## How random is an SRAM write whose pulse ends at the critical width?

Consider a symmetric SRAM cell at 300 K with a capacitance of 0.1 fF on each storage node. A write pulse of width $T$ drives it from one stored state towards the other. Without noise there is a critical width $T_c$: a longer pulse flips the cell, a shorter one lets it fall back. Near $T_c$ the pulse ends at a signed distance $x_0=v(T-T_c)$ beyond the separatrix.

After the pulse the cell sits near its saddle point, where a deviation grows as $e^{\lambda t}$ and white noise of correlation $2D\,\delta(t-t')$ acts on it. The variance of the deviation then grows without bound. Why doesn't the noise drive the error probability to 1/2 for every pulse width? What is the error probability as a function of $T$, and how large is the resulting blur of the critical width?

---

## Answer

The mean deviation grows by the same exponential factor as its standard deviation, so their ratio tends to a finite limit. For a linear saddle and a sharply defined state at the end of the pulse, the result is

$$
P_{\rm err}(T)=\frac12\,\mathrm{erfc}\!\left[v(T-T_c)\sqrt{\frac{\lambda}{2D}}\right],
\qquad
\sigma_T=\frac1v\sqrt{\frac D\lambda}.
$$

Here $\sigma_T$ is the rms timing blur. The derivation starts from the two node equations.

### 1. Premises and the unstable coordinate

Let $u_1,u_2$ be the deviations of the node voltages from the metastable point, at which both nodes have the same voltage. The premises are:

- Each node has a constant capacitance $C$ to a fixed potential, and there is no capacitance between the nodes.
- The pulse ends abruptly at $t=0$, and the access transistors then carry no current.
- The two inverters are identical and linear near the metastable point, with transconductance $g_m$ and output conductance $g_o$, where $g_m>g_o>0$.
- The noise currents $i_1,i_2$ are independent, Gaussian and white, with zero mean and
$$
\langle i_j(t)\,i_k(t')\rangle=2k_BT_{\rm K}\,G\,\delta_{jk}\,\delta(t-t').
$$

$T_{\rm K}$ is the absolute temperature. The constant $G$ is the noise conductance per node: a resistor of conductance $G$ in equilibrium at $T_{\rm K}$ would give this correlation, by the classical Johnson–Nyquist law.

Current balance at the nodes reads

$$
C\dot u_1=-g_ou_1-g_mu_2+i_1,\qquad
C\dot u_2=-g_ou_2-g_mu_1+i_2 .
$$

Define $x=u_1-u_2$ and $y=u_1+u_2$. Subtracting and adding the equations gives

$$
\dot x=\lambda x+\xi(t),\qquad \lambda=\frac{g_m-g_o}{C},\qquad \xi=\frac{i_1-i_2}{C},
$$

$$
\dot y=-\frac{g_m+g_o}{C}\,y+\frac{i_1+i_2}{C}.
$$

The coordinate $x$ is unstable and $y$ is stable. The equation for $x$ doesn't contain $y$, so the common-mode voltage at the end of the pulse has no influence on the later motion of $x$.

The independent currents add in variance:

$$
\langle\xi(t)\xi(t')\rangle=\frac{2\cdot2k_BT_{\rm K}G}{C^2}\,\delta(t-t')
\equiv2D\,\delta(t-t'),\qquad D=\frac{2k_BT_{\rm K}G}{C^2}.
$$

Since $D$ doesn't depend on $x$, the Itô and Stratonovich readings of the equation coincide.

Without noise, $x(t)=x(0)e^{\lambda t}$. Its sign never changes, and the separatrix is therefore the line $x=0$. Let the intended state lie at $x>0$. A write error then means that the cell leaves the saddle towards negative $x$.

### 2. The starting point set by the pulse

Let $x_{\rm end}(T)$ be the noise-free value of $x$ at the end of a pulse of width $T$. By the definition of the critical width, $x_{\rm end}(T_c)=0$. Let its slope there be positive:

$$
v=\left.\frac{dx_{\rm end}}{dT}\right|_{T_c}>0 .
$$

The first-order expansion about $T_c$ is the premise for the starting point,

$$
x(0)=x_0=v(T-T_c).
$$

With finite currents into the capacitances, an abrupt switch-off leaves $x$ continuous. Noise during the pulse is left out until section 7. Until then $x_0$ is a sharp number.

### 3. Removing the exponential growth

Multiply $\dot x-\lambda x=\xi$ by $e^{-\lambda t}$. The left side becomes a total derivative:

$$
\frac{d}{dt}\left[x(t)e^{-\lambda t}\right]=e^{-\lambda t}\xi(t).
$$

Integration from $0$ to $t$ gives

$$
x(t)=e^{\lambda t}\left[x_0+\eta(t)\right],\qquad
\eta(t)=\int_0^t e^{-\lambda s}\xi(s)\,ds .
$$

The factor $e^{\lambda t}$ is positive, so the sign of $x(t)$ is the sign of $x_0+\eta(t)$. Noise that arrives at a later time $s$ enters $\eta$ with the smaller weight $e^{-\lambda s}$.

As a linear functional of Gaussian noise, $\eta(t)$ is Gaussian. Its mean is zero and its variance is

$$
\begin{aligned}
\langle\eta(t)^2\rangle
&=\int_0^t\!\!\int_0^t e^{-\lambda(s+s')}\,2D\,\delta(s-s')\,ds\,ds'\\
&=2D\int_0^t e^{-2\lambda s}\,ds
=\frac D\lambda\left(1-e^{-2\lambda t}\right).
\end{aligned}
$$

This settles the question about the growing variance. The mean of $x(t)$ is $x_0e^{\lambda t}$, and its variance is $(D/\lambda)(e^{2\lambda t}-1)$. The mean in units of the standard deviation is

$$
\frac{\langle x(t)\rangle}{\sqrt{\mathrm{Var}\,x(t)}}
=\frac{x_0}{\sqrt{(D/\lambda)(1-e^{-2\lambda t})}}
\;\longrightarrow\;\frac{x_0}{\sqrt{D/\lambda}}
\qquad(t\to\infty).
$$

For $x_0\ne0$ the limit isn't zero, so the error probability doesn't tend to 1/2.

### 4. The final sign and its probability

The increments of $\eta(t)$ over disjoint intervals are independent and have zero mean, so $\eta(t)$ is a martingale. Its variance is bounded by $D/\lambda$. The martingale convergence theorem then gives a limit $\eta_\infty$ with probability one. This limit is Gaussian with zero mean and variance

$$
\sigma^2=\frac D\lambda .
$$

The sum $x_0+\eta_\infty$ has a continuous distribution and is nonzero with probability one. From some time on, $x(t)$ therefore keeps the sign of $x_0+\eta_\infty$, while $|x(t)|$ grows asymptotically as $e^{\lambda t}$. A write error is the event $\eta_\infty<-x_0$:

$$
P_{\rm err}=\int_{-\infty}^{-x_0}\frac{e^{-\eta^2/(2\sigma^2)}}{\sqrt{2\pi}\,\sigma}\,d\eta .
$$

Substitute $\eta=-\sqrt2\,\sigma q$. The limits become $q=\infty$ and $q=x_0/(\sqrt2\,\sigma)$, and reversing them absorbs the minus sign of $d\eta$:

$$
P_{\rm err}=\frac1{\sqrt\pi}\int_{x_0/(\sqrt2\,\sigma)}^\infty e^{-q^2}\,dq
=\frac12\,\mathrm{erfc}\!\left(\frac{x_0}{\sqrt2\,\sigma}\right)
=\frac12\,\mathrm{erfc}\!\left(x_0\sqrt{\frac{\lambda}{2D}}\right).
$$

At $T=T_c$ we have $x_0=0$ and $P_{\rm err}=1/2$. For $T<T_c$ the argument is negative and the error probability exceeds 1/2.

**When is the outcome decided?** Take $T=T_c$ and split the limit into $\eta_\infty=\eta(t)+r$. The remainder $r$ comes from noise after time $t$, so it is independent of $\eta(t)$ and has variance $\sigma^2e^{-2\lambda t}$. With independent standard normal variables $A$ and $B$,

$$
\eta(t)=\sigma\rho A,\qquad
\eta_\infty=\sigma\left(\rho A+\sqrt{1-\rho^2}\,B\right),\qquad
\rho=\sqrt{1-e^{-2\lambda t}} .
$$

The two signs are those of the projections of the vector $(A,B)$ on two unit vectors that enclose the angle $\theta=\arccos\rho$. The direction of $(A,B)$ is uniformly distributed. The signs differ in two wedges of angle $\theta$ each, hence with probability $2\theta/(2\pi)$. Since $\sin\theta=e^{-\lambda t}$,

$$
\mathrm{Prob}\left[\text{sign at }t\ne\text{final sign}\right]=\frac1\pi\arcsin\!\left(e^{-\lambda t}\right).
$$

After one growth time, $t=1/\lambda$, this probability is 0.120. It falls to zero as $t$ increases.

### 5. From voltage scatter to timing blur

Insert $x_0=v(T-T_c)$ and define $\sigma_T=\sigma/v$:

$$
P_{\rm err}(T)=\frac12\,\mathrm{erfc}\!\left(\frac{T-T_c}{\sqrt2\,\sigma_T}\right),
\qquad \sigma_T=\frac1v\sqrt{\frac D\lambda}.
$$

To see that $\sigma_T$ is an rms time, differentiate with $d\,\mathrm{erfc}(q)/dq=-2e^{-q^2}/\sqrt\pi$:

$$
-\frac{dP_{\rm err}}{dT}
=\frac1{\sqrt{2\pi}\,\sigma_T}
\exp\!\left[-\frac{(T-T_c)^2}{2\sigma_T^2}\right].
$$

This is a normal density with mean $T_c$ and standard deviation $\sigma_T$, when the linear law for $x_0$ is extended to all $T$. The error curve is therefore the one produced by a random threshold width $T_*$ with that density, where a write fails if $T<T_*$. The rms deviation of $T_*$ from $T_c$ is $\sigma_T$. A pulse longer than $T_c$ by one $\sigma_T$ fails with probability 0.159.

For the cell of section 1, the expressions for $D$ and $\lambda$ give

$$
\sigma^2=\frac{2k_BT_{\rm K}}{C}\,\frac{G}{g_m-g_o},
\qquad
\sigma_T=\frac1v\sqrt{\frac{2k_BT_{\rm K}}{C}\,\frac{G}{g_m-g_o}} .
$$

With the conductances, the temperature and $v$ held fixed, the blur varies as $C^{-1/2}$.

### 6. A saddle region of finite size

The derivation so far used the linear equation for all $x$. Now let it hold for $|x|<X$, and let the cell settle into the state on the side where $x$ first reaches $\pm X$. Let $p(x)$ be the probability that a cell starting at $x$ reaches $-X$ before $+X$.

During a short time $dt$ the increment $\Delta x$ has mean $\lambda x\,dt$ and mean square $2D\,dt$, to first order in $dt$. The probability $p(x)$ equals the average of $p(x+\Delta x)$. Expanding to first order in $dt$ gives

$$
D\,p''(x)+\lambda x\,p'(x)=0,\qquad p(-X)=1,\quad p(X)=0 .
$$

The equation gives $p'\propto e^{-\lambda x^2/(2D)}$, so $p$ is a constant plus a multiple of $\mathrm{erf}(ax)$ with $a=\sqrt{\lambda/(2D)}$. The boundary values fix both constants:

$$
p(x)=\frac12\left[1-\frac{\mathrm{erf}(ax)}{\mathrm{erf}(aX)}\right].
$$

For $X\to\infty$ the denominator tends to 1 and $p(x_0)$ becomes the result of section 4. This is a second derivation of it, one that doesn't use the solution $x(t)$. For finite $X$ the two results differ by

$$
\left|\tfrac12\mathrm{erfc}(ax_0)-p(x_0)\right|
=\frac12\,\frac{|\mathrm{erf}(ax_0)|}{\mathrm{erf}(aX)}\,\mathrm{erfc}(aX)
\le\frac12\,\mathrm{erfc}(aX),
$$

because $|x_0|\le X$.

### 7. Noise during the pulse

Suppose that noise during the pulse changes the starting point to $x_0+\delta$, where $\delta$ is Gaussian with zero mean and variance $s^2$. White noise in disjoint time intervals is independent, so $\delta$ is independent of $\eta_\infty$. An error is now the event $\delta+\eta_\infty<-x_0$. The sum is Gaussian with variance $s^2+D/\lambda$, and the integral of section 4 gives

$$
P_{\rm err}=\frac12\,\mathrm{erfc}\!\left[\frac{x_0}{\sqrt{2\,(s^2+D/\lambda)}}\right].
$$

If $s$ doesn't depend on $T$, the blur becomes $\sqrt{s^2+D/\lambda}\,/v$. The value $\sqrt{D/\lambda}\,/v$ is thus the contribution of the noise after the pulse, and a lower bound on the total blur under these premises.

### 8. Numerical illustration

Take a model cell with the given capacitance and temperature. The conductances, the speed $v$, the region size $X$ and the excess width $T-T_c$ are assumed parameters, and the starting point is sharp ($s=0$).

| Quantity | Value | Status |
|---|---:|---|
| Node capacitance $C$ | 0.1 fF | given |
| Temperature $T_{\rm K}$ | 300 K | given |
| Transconductance $g_m$ | 25 µA/V | assumed |
| Output conductance $g_o$ | 5 µA/V | assumed |
| Noise conductance $G$ | 30 µA/V | assumed |
| Speed $v$ of $x=u_1-u_2$ | 50 mV/ps | assumed |
| Limit $X$ of the linear region | 100 mV | assumed |
| Excess width $T-T_c$ | 0.2 ps | assumed |

The growth rate $\lambda=(g_m-g_o)/C$ is 0.200 ps⁻¹, which means a growth time $1/\lambda$ of 5 ps. The noise strength $D=2k_BT_{\rm K}G/C^2$ is 24.9 mV²/ps. Together they give

- a voltage scatter $\sqrt{D/\lambda}$ of 11.1 mV,
- a timing blur $\sigma_T$ of 0.223 ps.

The pulse with the excess width of the table ends 10 mV beyond the separatrix. Its write-error probability is 0.185.

The error probability falls smoothly from nearly 1 to nearly 0 as the pulse width passes through $T_c$, and between the marks at $\mp\sigma_T$ it drops from 0.841 to 0.159. The curve is $P_{\rm err}$ against the excess width $T-T_c$ for a sharp starting point, with $C$ = 0.1 fF, $T_{\rm K}$ = 300 K, $v$ = 50 mV/ps and the conductances of the table held fixed.

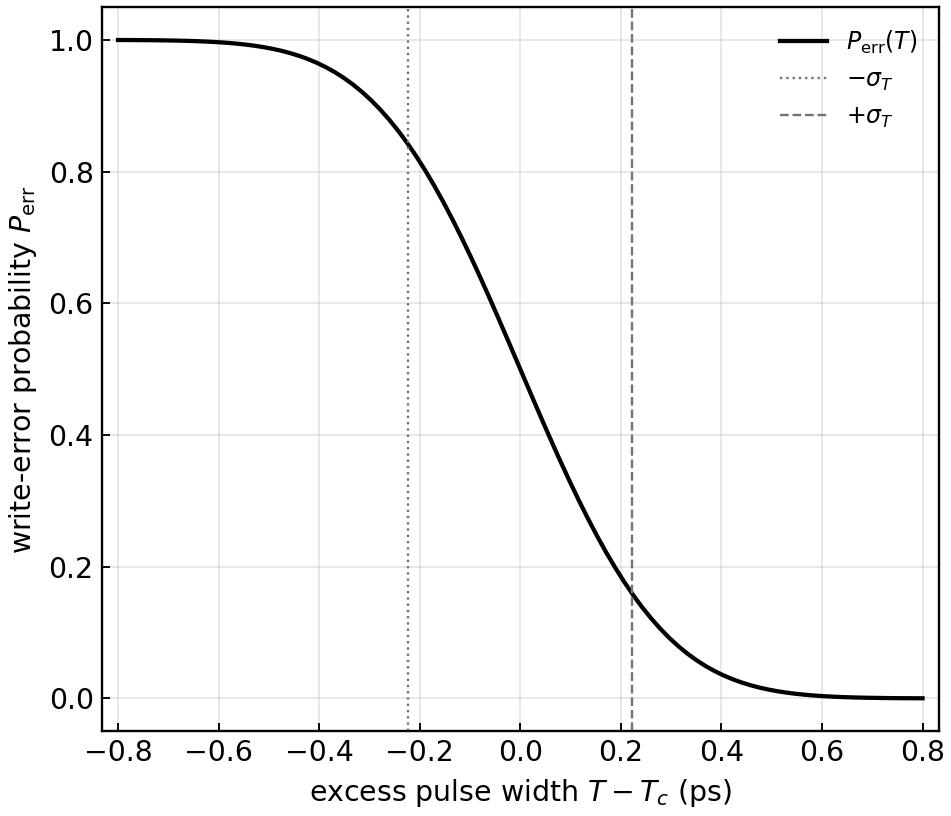

For a target error probability of 10⁻⁶, solving $\frac12\mathrm{erfc}(z/\sqrt2)=P_{\rm err}$ gives a $z$ of 4.75. The pulse must then exceed $T_c$ by $z\sigma_T$, which is 1.06 ps. It ends at an $x_0$ of 53.0 mV, inside the assumed linear region. The bound of section 6 on the effect of the finite region is below one thousandth of the target probability.

In this model cell, the noise after the pulse therefore blurs the critical write width by 0.223 ps rms.